# Bloch–Siegert shift: a wrong attempt and its repair

## Setup

Take

$$H=\tfrac12\hbar\omega_0\sigma_z+2\hbar b\cos(\omega t)\,\sigma_x ,$$

with $0<b\ll\omega_0$ and $\omega$ near $\omega_0$. States $e,g$ have $\sigma_z=\pm1$. The ansatz $\psi=e^{-iqt}\sum_{s,n}c_{sn}e^{in\omega t}|s\rangle$ gives an eigenvalue problem for the quasienergy $\hbar q$. In frequency units, $|s,n\rangle$ has diagonal element $\pm\omega_0/2+n\omega$, and $b$ couples neighbours in the chain

$$\cdots\,|e,-2\rangle\leftrightarrow|g,-1\rangle\leftrightarrow|e,0\rangle\leftrightarrow|g,1\rangle\leftrightarrow|e,2\rangle\leftrightarrow|g,3\rangle\,\cdots$$

The pair $A=|e,0\rangle$, $B=|g,1\rangle$ is nearly degenerate. Alone, it resonates at $\omega=\omega_0$ with Rabi frequency $W=2b$. Define resonance as the minimum of the pair's splitting with respect to $\omega_0$ at fixed $\omega$ and $b$.

## The attempt (wrong)

The state $|g,-1\rangle$ lies $\omega_0+\omega$ below $A$ and pushes it up:

$$q_A=\frac{\omega_0}{2}+\frac{b^2}{\omega_0+\omega}.$$

Leave $B$ where it was:

$$q_B=-\frac{\omega_0}{2}+\omega\qquad\text{(wrong)}.\tag{1}$$

Setting $q_A=q_B$ gives, to second order,

$$\omega_{\rm res}=\omega_0+\frac{b^2}{2\omega_0}\qquad\text{(wrong)}.$$

## Symptom

Since $\operatorname{tr}H=0$, Liouville's formula gives the one-period propagator unit determinant. Its eigenvalues are $e^{-2\pi iq_{1,2}/\omega}$, so $q_1+q_2$ must be a multiple of $\omega$. The attempt's $2\times2$ matrix has trace

$$q_A+q_B=\omega+\frac{b^2}{\omega_0+\omega},$$

which violates this rule.

## Faulty line

Line (1) omits $|e,2\rangle$, which lies $\omega_0+\omega$ above $B$ and pushes it down:

$$q_B=-\frac{\omega_0}{2}+\omega-\frac{b^2}{\omega_0+\omega}.$$

The trace is now $\omega$, and the shift doubles to $b^2/\omega_0$.

## Mended derivation

Put $\delta=\omega_0-\omega$ and $\varepsilon=q-\omega/2$. Eliminating the left half-chain adds to $A$ the self-energy

$$\Sigma(\varepsilon)=\cfrac{b^2}{2\omega+\varepsilon+\delta/2-\cfrac{b^2}{2\omega+\varepsilon-\delta/2-\cdots}} .$$

Measured from $\omega/2$, the right half-chain has the opposite diagonal elements, so it adds $-\Sigma(-\varepsilon)$ to $B$. The secular equation is

$$[\varepsilon-\delta/2-\Sigma(\varepsilon)]\,[\varepsilon+\delta/2+\Sigma(-\varepsilon)]=b^2 .$$

Split $\Sigma=S+P$, with $S$ even and $P$ odd in $\varepsilon$:

$$(\varepsilon-P)^2=b^2+(\delta/2+S)^2.\tag{2}$$

The roots are $\pm\varepsilon$, so the sum rule holds and the splitting is $2|\varepsilon|$.

Near resonance $\varepsilon=O(b)$ and $\delta=O(b^2)$. Expansion gives $P=O(b^3)$, $\partial_\delta S=O(b^2)$ and

$$S=\frac{b^2}{2\omega}-\frac{b^2\delta}{8\omega^2}+\frac{b^2(\varepsilon^2+b^2)}{8\omega^3}+O(b^6),\qquad \partial_\delta P=\frac{b^2\varepsilon}{8\omega^3}+O(b^5).$$

Differentiate (2) with respect to $\delta$ and impose $d\varepsilon/d\delta=0$:

$$-(\varepsilon-P)\,\partial_\delta P=(\delta/2+S)\left(\tfrac12+\partial_\delta S\right).$$

By (2), $\varepsilon^2=b^2+O(b^4)$, hence

$$\frac{\delta}{2}+S=-\frac{b^4}{4\omega^3}+O(b^6).$$

Insert $S$ and iterate once in $\delta$:

$$\delta=-\frac{b^2}{\omega}-\frac{5b^4}{4\omega^3}+O(b^6).$$

Finally use $b^2/\omega=b^2/\omega_0-b^4/\omega_0^3+O(b^6)$:

$$\boxed{\omega_{\rm res}=\omega_0+\frac{b^2}{\omega_0}+\frac{b^4}{4\omega_0^3}+O(b^6)}$$

The leading shift is $W^2/(4\omega_0)$.

## Size of the error

Model an Al flux qubit by the two-level $H$ above, with $\omega_0/2\pi=2$ GHz and an assumed drive $b/2\pi=200$ MHz, so $W/2\pi=400$ MHz.

| Method | $(\omega_{\rm res}-\omega_0)/2\pi$ in MHz |
|---|---|
| One level shifted (wrong) | 10.000 |
| Both levels, second order | 20.000 |
| Both levels, fourth order | 20.050 |
| Chain diagonalised numerically, $-6\le n\le7$ | 20.048 |

In this model the attempt places the resonance 10.05 MHz too low. It loses about half the shift, an error 201 times the fourth-order term.

Resonance was defined as the minimum of the pair's splitting, which is plotted here as $\omega_0$ varies at fixed $\omega/2\pi=2.020$ GHz and $b/2\pi=200$ MHz. The attempt's $2\times2$ matrix has its minimum at only about half the true shift, while shifting both levels brings it close to that of the numerically diagonalised chain and to the fourth-order result. The chain's smallest splitting lies 0.99 MHz below $W/2\pi$ because of the odd part $P$ in (2), which both $2\times2$ matrices omit.

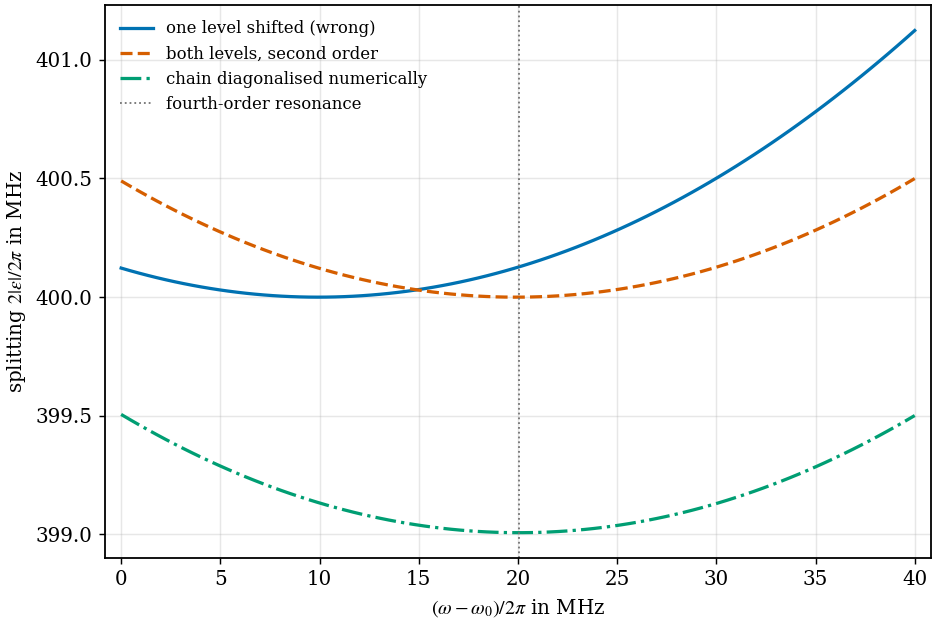

